Symmetric and antisymmetric stretch splitting of a surface dihydride

1. Model and result

An XH₂ group has two equal X–H bonds with the angle A between them, where 0 < A < 180°. The masses are mH for each hydrogen atom and mX for X. Let s₁ and s₂ be the small changes of the two bond lengths. The potential energy is taken as

V = ½f(s₁² + s₂²) + f′s₁s₂, with f > |f′|.

Here f is the stretch constant and f′ the stretch–stretch constant. V contains no bending term, and no force from the substrate acts on X, so X is free to recoil. The two stretching modes then have the angular frequencies

ω_s² = (f + f′) g_s, g_s = 1/mH + (1 + cos A)/mX (symmetric, s₁ = s₂)
ω_a² = (f − f′) g_a, g_a = 1/mH + (1 − cos A)/mX (antisymmetric, s₁ = −s₂)

Subtraction gives the splitting of the squares:

ω_a² − ω_s² = −2f′(1/mH + 1/mX) − 2f cos A/mX.

The first term comes from the force coupling of the bonds. The second comes from the recoil of X, which both bonds share.

2. First derivation: forces and bond accelerations

Let e₁ and e₂ be unit vectors from X to the two hydrogen atoms at equilibrium, so that e₁·e₂ = cos A. Let u₁, u₂ and u_X be the displacements of the three atoms. To first order, a bond changes its length by the relative displacement along its axis:

s₁ = e₁·(u₁ − u_X), s₂ = e₂·(u₂ − u_X).

Define the bond tensions as the derivatives of V:

t₁ = ∂V/∂s₁ = f s₁ + f′s₂
t₂ = ∂V/∂s₂ = f s₂ + f′s₁

The force on each atom is minus the gradient of V with respect to its displacement. Newton's equations are therefore

mH ü₁ = −t₁e₁
mH ü₂ = −t₂e₂
mX ü_X = t₁e₁ + t₂e₂

The three forces add to zero, so the total momentum is conserved. Projecting the relative accelerations on the bonds gives

s̈₁ = e₁·(ü₁ − ü_X) = −t₁/mH − (t₁ + t₂ cos A)/mX
s̈₂ = e₂·(ü₂ − ü_X) = −t₂/mH − (t₂ + t₁ cos A)/mX

These two equations are closed in s₁ and s₂, because the tensions depend on nothing else. Their sum is

s̈₁ + s̈₂ = −[1/mH + (1 + cos A)/mX](t₁ + t₂),

and their difference is

s̈₁ − s̈₂ = −[1/mH + (1 − cos A)/mX](t₁ − t₂).

The definitions of the tensions give t₁ + t₂ = (f + f′)(s₁ + s₂) and t₁ − t₂ = (f − f′)(s₁ − s₂). Hence

s̈₁ + s̈₂ = −(f + f′) g_s (s₁ + s₂)
s̈₁ − s̈₂ = −(f − f′) g_a (s₁ − s₂)

Each line is the equation of a harmonic oscillator, and the factors on the right are ω_s² and ω_a².

3. Second derivation: maximum of an energy quotient

For a harmonic system, let K be the kinetic energy expression with each velocity replaced by the corresponding displacement. By Rayleigh's principle the squared mode frequencies are the stationary values of V/K, and the largest of them is its maximum. This route uses no equations of motion.

Place the group in the xz plane with X at the origin and the z axis along the bisector of A. With a = A/2, the bond directions are (sin a, cos a) and (−sin a, cos a). Reflection x → −x exchanges the hydrogen atoms and leaves V and K unchanged. Displacements even and odd under this reflection therefore do not mix. Displacements normal to the plane leave s₁ and s₂ unchanged to first order and add to K, so they are zero at a maximum of V/K.

Even displacements. Write u₁ = (x, z), u₂ = (−x, z) and u_X = (0, w). Both bonds change by the same length

σ = x sin a + (z − w) cos a,

and the energy expressions are

V = (f + f′)σ²
K = mH(x² + z²) + ½mX w²

Now write σ as the scalar product of two vectors:

p = (√mH x, √mH z, √(mX/2) w)
q = (sin a/√mH, cos a/√mH, −√(2/mX) cos a)

The squared length of p is K. The squared length of q is 1/mH + 2cos²a/mX, which equals g_s because 2cos²a = 1 + cos A. The Cauchy–Schwarz inequality gives σ² ≤ K g_s, so that

V/K ≤ (f + f′) g_s.

Equality holds when p is parallel to q, that is for

x : z : w = sin a/mH : cos a/mH : −2cos a/mX.

The maximum is thus reached, and it is ω_s². Any other even mode has its p orthogonal to q. It then has σ = 0 and V = 0, hence zero frequency in this model.

Odd displacements. Write u₁ = (x, z), u₂ = (x, −z) and u_X = (w, 0). The bond changes are s₁ = σ and s₂ = −σ, with

σ = (x − w) sin a + z cos a
V = (f − f′)σ²
K = mH(x² + z²) + ½mX w²

The vector p is unchanged, and q becomes (sin a/√mH, cos a/√mH, −√(2/mX) sin a). Its squared length is 1/mH + 2sin²a/mX. Since 2sin²a = 1 − cos A, this is g_a. The same inequality gives the maximum

ω_a² = (f − f′) g_a,

reached for x : z : w = sin a/mH : cos a/mH : −2sin a/mX.

4. What each route assumes

Both routes assume small displacements, a quadratic potential in the two bond lengths, and no substrate force on X.

The first route also assumes Newton's equations. It needs no symmetry to reach the bond accelerations. Equal masses and equal stretch constants enter when the sum and the difference are formed; they make these two combinations independent.

The second route assumes Rayleigh's principle and uses the reflection symmetry from the start. The condition f > |f′| makes V positive for every change of bond length, so the maximum in each class is the stretching mode.

Omitting the bend affects the two modes differently. The change δA of the angle is even under the reflection, so it vanishes to first order for odd displacements. A quadratic bending term or a symmetric stretch–bend term therefore leaves ω_a unchanged. For even displacements, an added bending energy ½k_b(r δA)², with bond length r and k_b > 0, cannot lower the maximum of V/K. It therefore cannot lower ω_s as long as the symmetric stretch remains the highest even mode.

5. The splitting for a model GeH₂ group on Ge(100)

Take the masses 1.0078 amu for ¹H, 2.0141 amu for ²H (D) and 73.921 amu for ⁷⁴Ge. The model parameters are assumed: f = 240 N/m, f′ = −0.5 N/m and A = 108°. The results below belong to this model.

Wavenumbers are ν̃ = ω/(2πc), with c the speed of light. Dividing the two terms of ω_a² − ω_s² by 2πc(ω_a + ω_s) separates the splitting ν̃_a − ν̃_s into a coupling part and a recoil part.

Quantity (cm⁻¹) | GeH₂ | GeD₂
ν̃_s | 2017.8 | 1434.0
ν̃_a | 2030.4 | 1448.8
Coupling part | 4.22 | 3.00
Recoil part | 8.41 | 11.81
Splitting | 12.63 | 14.82

Deuteration lowers both frequencies but widens the splitting in this model. The recoil term −2f cos A/mX does not contain the hydrogen mass, while its divisor ω_a + ω_s falls. The recoil part therefore grows, and here it grows by more than the coupling part shrinks.

The order of the modes depends on f′. Setting ω_a = ω_s gives

f′ = −f mH cos A/(mH + mX),

which is 0.998 N/m for the GeH₂ model. Below this value the antisymmetric mode lies higher; above it the symmetric mode does.

The splitting ν̃_a − ν̃_s falls as f′ rises, and it reaches zero at a larger f′ for GeD₂ than for GeH₂. The two curves, plotted against f′ at fixed f = 240 N/m and A = 108°, cross to the left of the model value f′ = −0.5 N/m. Deuteration widens the splitting at the model value, but narrows it when f′ lies below the crossing.

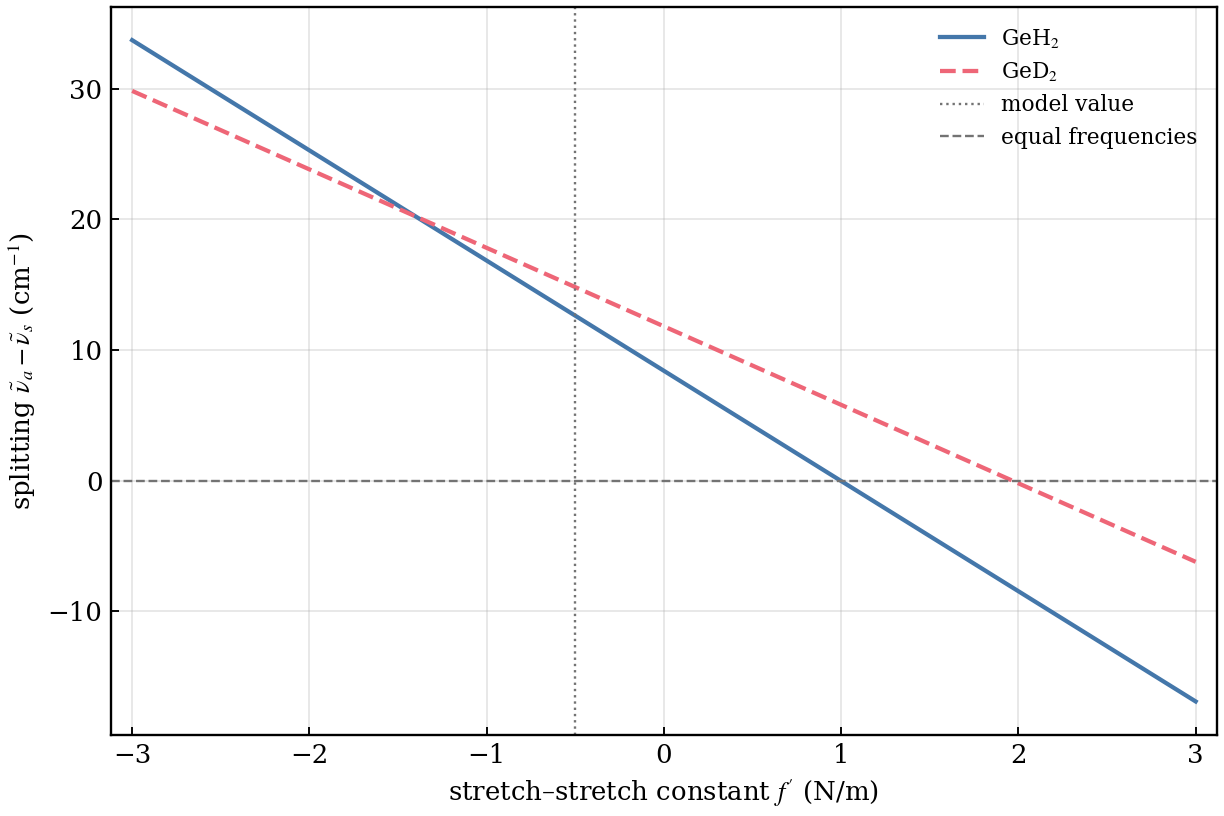

Conversely, two assigned frequencies determine both constants:

f = ½(ω_s²/g_s + ω_a²/g_a)
f′ = ½(ω_s²/g_s − ω_a²/g_a)

If X is held fixed instead, mX → ∞ and both g factors become 1/mH. The GeH₂ frequencies in the table would then yield f′ = −1.52 N/m in place of −0.5 N/m. The fixed-atom analysis assigns the recoil part of the splitting to a force coupling that the model does not contain.

The effect of the bend follows from the even displacements of section 3, for which r δA = 2[x cos a − (z − w) sin a]. With an assumed k_b = 20 N/m, the largest stationary value of V/K raises ν̃_s of GeH₂ by 0.033 cm⁻¹ and leaves ν̃_a unchanged. The splitting narrows by the same amount.